# Trapped threading arms in a graded buffer

## Model and question

A buffer is graded from Si to pure Ge. Its misfit is relieved by gliding threading arms, some of which are blocked and collect in pile-ups. Find the trapped density after fast glide.

**Conventions**

- $h$: height in the buffer; $H$: its final value; $R=dh/dt$: growth rate.
- $g$: misfit relieved per unit height, taken as positive and uniform; $F=gH$: total relieved misfit.
- $b_{\rm eff}$: magnitude of the Burgers vector component that lies in the interface and is perpendicular to the misfit line.
- $\rho_m,\ \rho_p$: mobile and trapped arms per unit plan area, as averages.
- $v$: glide speed of a mobile arm.

**Premises**

- Two perpendicular arrays of misfit lines relieve equal strains along the two in-plane axes. Strains add to first order, at fixed plan area.
- An arm that glides by $d\ell$ lays down a misfit length $d\ell$ and is blocked with probability $d\ell/\Lambda$. Its mean path is then $\Lambda$.
- Blocked arms stay blocked and do not annihilate. New mobile arms replace them, so that relief keeps pace with grading.
- $R$ and $v$ are constant during a run. At $h=0$ the mobile population is in place and $\rho_p=0$.

**Data**

- Blocking path: $\Lambda=$ 1 mm, the same in both runs.
- Assumed model parameters: $F=$ 0.04, $b_{\rm eff}=$ 0.2 nm, $H=$ 20000 nm, $R=$ 1 nm/s.
- Assumed glide speeds: $v_a=$ 1000 nm/s in the slow run, $v_b=$ 10000 nm/s in the fast run.

The densities below are therefore those of the model.

## Wrong attempt: the answer of this section is false

**W1.** Relief at the rate $gR$ requires the mobile density

$$\rho_m=\frac{2gR}{b_{\rm eff}v}.$$

**W2.** In the slow run an arm is blocked at the rate $\nu_a=v_a/\Lambda$ per unit time.

**W3.** The obstacles are the same in the fast run, so an arm is again blocked at the rate $\nu_a$.

**W4.** The fast run has fewer mobile arms, so fewer are trapped per unit height:

$$\left(\frac{d\rho_p}{dh}\right)_{\rm wrong}=\frac{\rho_m\nu_a}{R}=\frac{2g}{b_{\rm eff}\Lambda}\,\frac{v_a}{v_b}.$$

**W5.** Over the whole buffer,

$$\rho_{p,\rm wrong}=\frac{2F}{b_{\rm eff}\Lambda}\,\frac{v_a}{v_b}.$$

This gives 4.00 × 10⁶ cm⁻². **Wrong.**

## The symptom

Compare the claimed number of blocked arms with the glide length that produced them.

The relieved misfit $F$ requires a total glide length per unit area of $2F/b_{\rm eff}$, here 4.00 × 10⁶ cm per cm². Divide it by the claimed trapped density:

$$\frac{2F/b_{\rm eff}}{\rho_{p,\rm wrong}}=\Lambda\,\frac{v_b}{v_a}.$$

The result is 10 mm of glide per blocking event. The premise sets 1 mm. The answer contradicts its own data.

The limit $v_b\to\infty$ shows the same fault: W5 then predicts no trapping, although the arms still cover the full glide length among the same obstacles.

## The faulty line

**W3** is at fault. The premise fixes the blocking probability per unit *length*, not per unit *time*. An arm that glides faster meets obstacles more often:

$$\nu_b=\frac{v_b}{\Lambda}=\nu_a\,\frac{v_b}{v_a}.$$

W1 and W2 stand. W4 and W5 inherit the error.

## Mended derivation

**1. Misfit length per unit strain.** In one array of spacing $p$, each line contributes a displacement $b_{\rm eff}$, so the relieved strain is $\delta=b_{\rm eff}/p$. The array has line length $1/p$ per unit area. Two arrays together have

$$\frac{2}{p}=\frac{2\delta}{b_{\rm eff}}.$$

**2. Glide length per unit height.** Each unit of glide lays down one unit of misfit line. While the height grows by $dh$, the strain $g\,dh$ is relieved along each axis. The glide length per unit area is

$$dL=\frac{2g}{b_{\rm eff}}\,dh.$$

No speed enters here.

**3. Blocking.** The expected number of blocking events per unit area is $dL/\Lambda$. Hence

$$\boxed{\frac{d\rho_p}{dh}=\frac{2g}{b_{\rm eff}\Lambda}}$$

**4. Integration.** With $\rho_p(0)=0$ and $gH=F$,

$$\boxed{\rho_p(H)=\frac{2F}{b_{\rm eff}\Lambda}}$$

The trapped density grows linearly with height. At fixed $F$, doubling $H$ halves $g$ and leaves the final $\rho_p$ unchanged.

**5. The same result in time.** The mobile arms lay down misfit length at the rate $\rho_m v$ per unit area. Equating this to $2gR/b_{\rm eff}$ gives W1. The trapping rate is

$$\frac{d\rho_p}{dt}=\rho_m\,\frac{v}{\Lambda}=\frac{2gR}{b_{\rm eff}v}\,\frac{v}{\Lambda}=\frac{2gR}{b_{\rm eff}\Lambda}.$$

Speed cancels: faster glide needs fewer mobile arms, and each is blocked more often by the same factor.

Step 5 is plotted as the densities at the end of growth against glide speed, with $F=$ 0.04, $b_{\rm eff}=$ 0.2 nm, $\Lambda=$ 1 mm, $H=$ 20000 nm and $R=$ 1 nm/s held fixed. The mobile density falls as $1/v$, while the trapped density stays level. The false result W5, with $v_a=$ 1000 nm/s as its reference speed, agrees with the trapped density only at $v=v_a$ and then falls away from it.

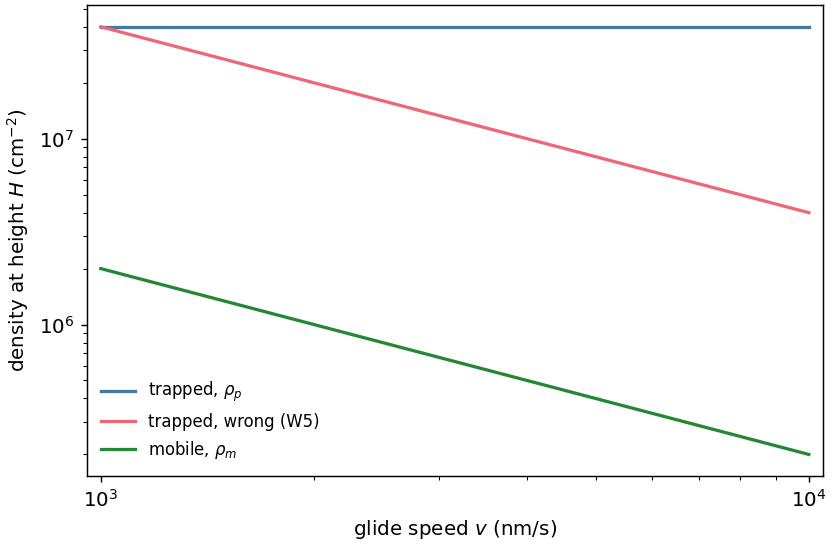

**6. Check by counting arms.** Let $T=H/R$. An arm that has been mobile for a time $t$ is still unblocked with probability $e^{-vt/\Lambda}$. A constant $\rho_m$ requires new arms at the rate $\rho_m v/\Lambda$ per unit area. Add the trapped arms from the initial population and from all later arrivals:

$$\rho_p=\rho_m\left(1-e^{-vT/\Lambda}\right)+\int_0^T\frac{\rho_m v}{\Lambda}\left(1-e^{-v(T-t)/\Lambda}\right)dt.$$

The integral equals $\rho_m vT/\Lambda-\rho_m(1-e^{-vT/\Lambda})$. The exponentials cancel, and

$$\rho_p=\frac{\rho_m vT}{\Lambda}=\frac{2gRT}{b_{\rm eff}\Lambda}=\frac{2F}{b_{\rm eff}\Lambda}.$$

## Size of the error

| Quantity | Slow run | Fast run |
|---|---:|---:|
| Mobile density $\rho_m$ (cm⁻²) | 2.00 × 10⁶ | 2.00 × 10⁵ |
| Blocking rate per arm $v/\Lambda$ (s⁻¹) | 0.00100 | 0.0100 |
| Trapped density $\rho_p$ (cm⁻²) | 4.00 × 10⁷ | 4.00 × 10⁷ |

For the fast run:

- correct trapped density: 4.00 × 10⁷ cm⁻²;
- wrong trapped density: 4.00 × 10⁶ cm⁻²;
- arms missed: 3.60 × 10⁷ cm⁻², or 90 % of the correct value.

The wrong answer is too small by the factor $v_b/v_a=$ 10.

Faster glide does lower the *mobile* density. The sum $\rho_m+\rho_p$ at the end of growth therefore falls by 4.29 % from the slow run to the fast run. The trapped part does not change.

At fixed $F$ and $b_{\rm eff}$, the trapped density falls if $\Lambda$ rises: doubling the blocking path halves $\rho_p$. A change of speed at fixed $\Lambda$ leaves it where it was.